You read panel (b) as saying that the valence levels set the electron's mass but hardly touch its spin, because $g$ starts near 2 and ends not far below. The endpoints are right, but the conclusion doesn't follow from them. Follow the blue arrow down to its tip and read $g$ there before going on.

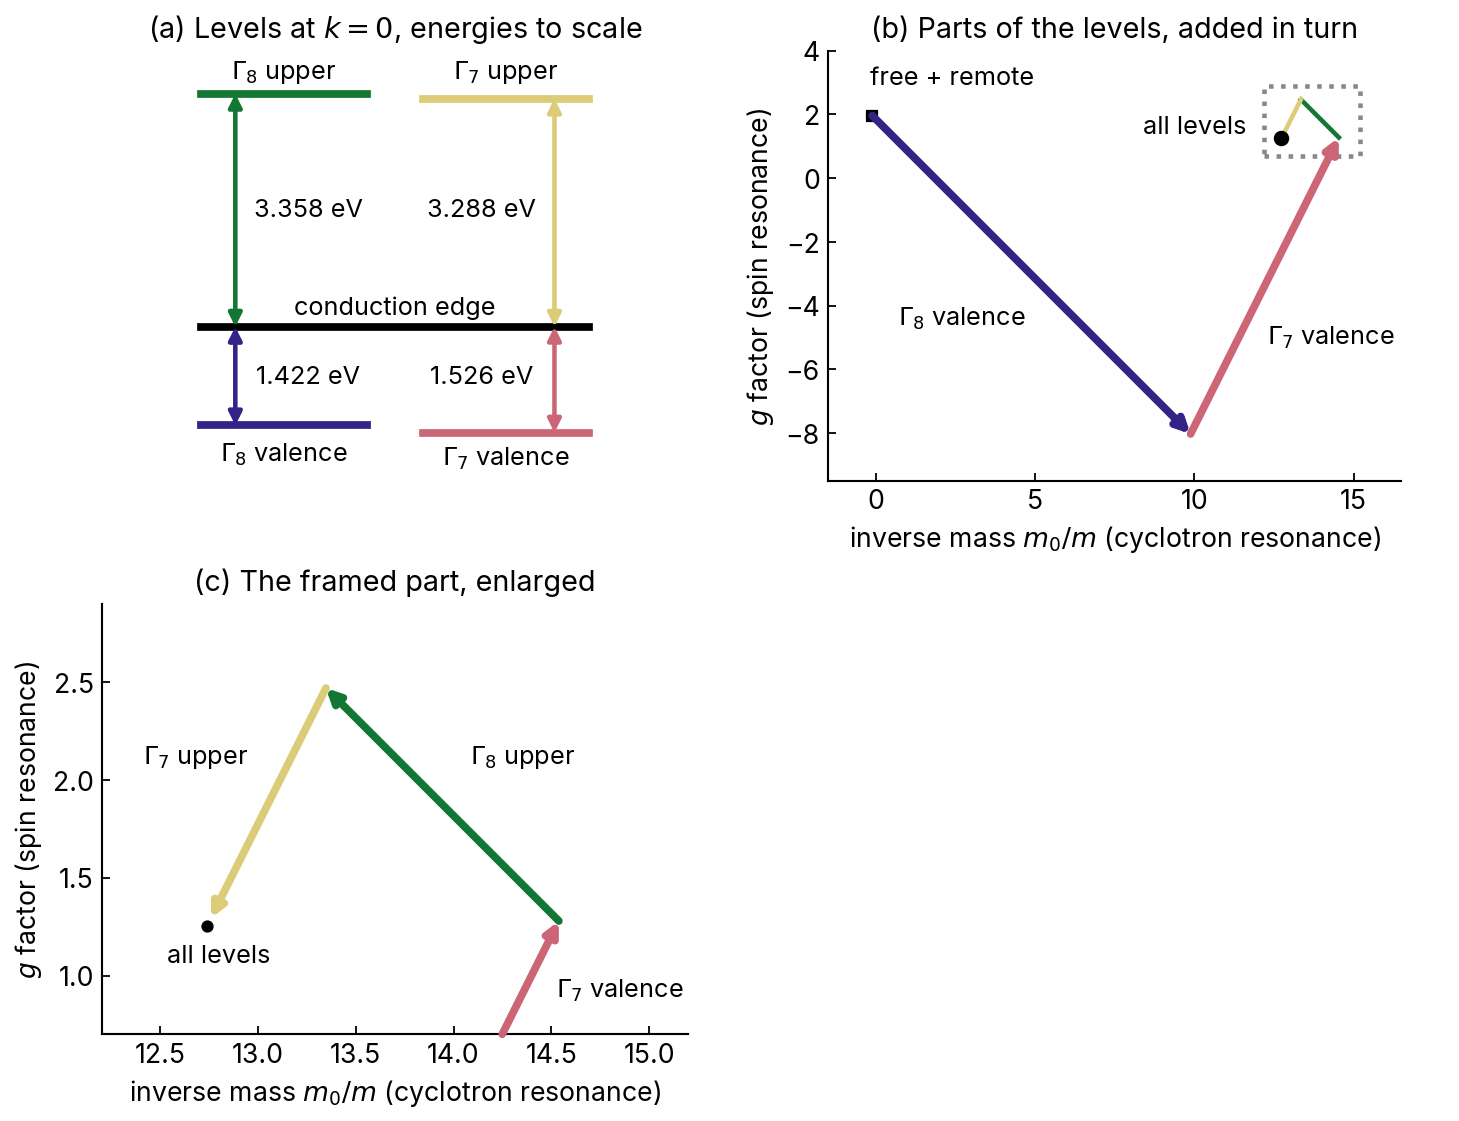

That corner is the $g$ factor the conduction electron would have if the $\Gamma_8$ valence level were its only nearby partner. The spin is strongly affected; the pink $\Gamma_7$ arrow then undoes nearly all of it.

The slopes show why. Along blue, $g$ falls by one unit for each unit gained in $m_0/m$ (free-electron mass over effective mass). Along pink, it rises by two. Both levels lie below the conduction edge and both make the electron lighter, so their mass effects add. The orbital moments they mix into a given spin state have opposite senses, so their $g$ effects subtract.

You can work out what survives. $\Gamma_8$ carries two thirds of the valence coupling and $\Gamma_7$ one third, and each contribution is divided by its energy distance in panel (a). If blue spans a horizontal distance $a$, pink spans

$$\frac{a}{2}\times\frac{1.422}{1.526}\approx 0.466\,a .$$

The net change in $g$ is therefore

$$-a+2(0.466\,a)\approx-0.07\,a .$$

Panel (b) gives $a\approx10$, so $g$ should drop by about 0.7 from its starting value. Check that against the tail of the green arrow in panel (c). With no spin-orbit splitting, the two distances in (a) would be equal, pink would span exactly $a/2$, and the valence levels would leave $g$ unchanged however light they made the electron.

This is the link between your two experiments. Cyclotron resonance responds to the *sum* of the couplings, spin resonance to their *imbalance*. If the valence levels were the only ones that mattered, a measured mass and the energies in (a) would be enough to predict $g$.

The upper levels complicate that. In panel (c) their arrows keep the same two slopes but run backwards, because these levels lie above the conduction edge. Now compare the green tail with the black dot: the height is almost the same, but the sideways shift is plain. The upper pair makes the electron heavier while leaving $g$ nearly alone, so a valence-only fit to the mass would make the valence coupling too weak.

The points come from a five-level $k\cdot p$ model (bands built from couplings between levels at $k=0$), not from resonance data; the axis labels name the experiments that would measure each quantity. Within that model, if you know the level energies and both coordinates of the "free + remote" starting point, one mass and one $g$ factor determine both coupling strengths, valence and upper.

Timing: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
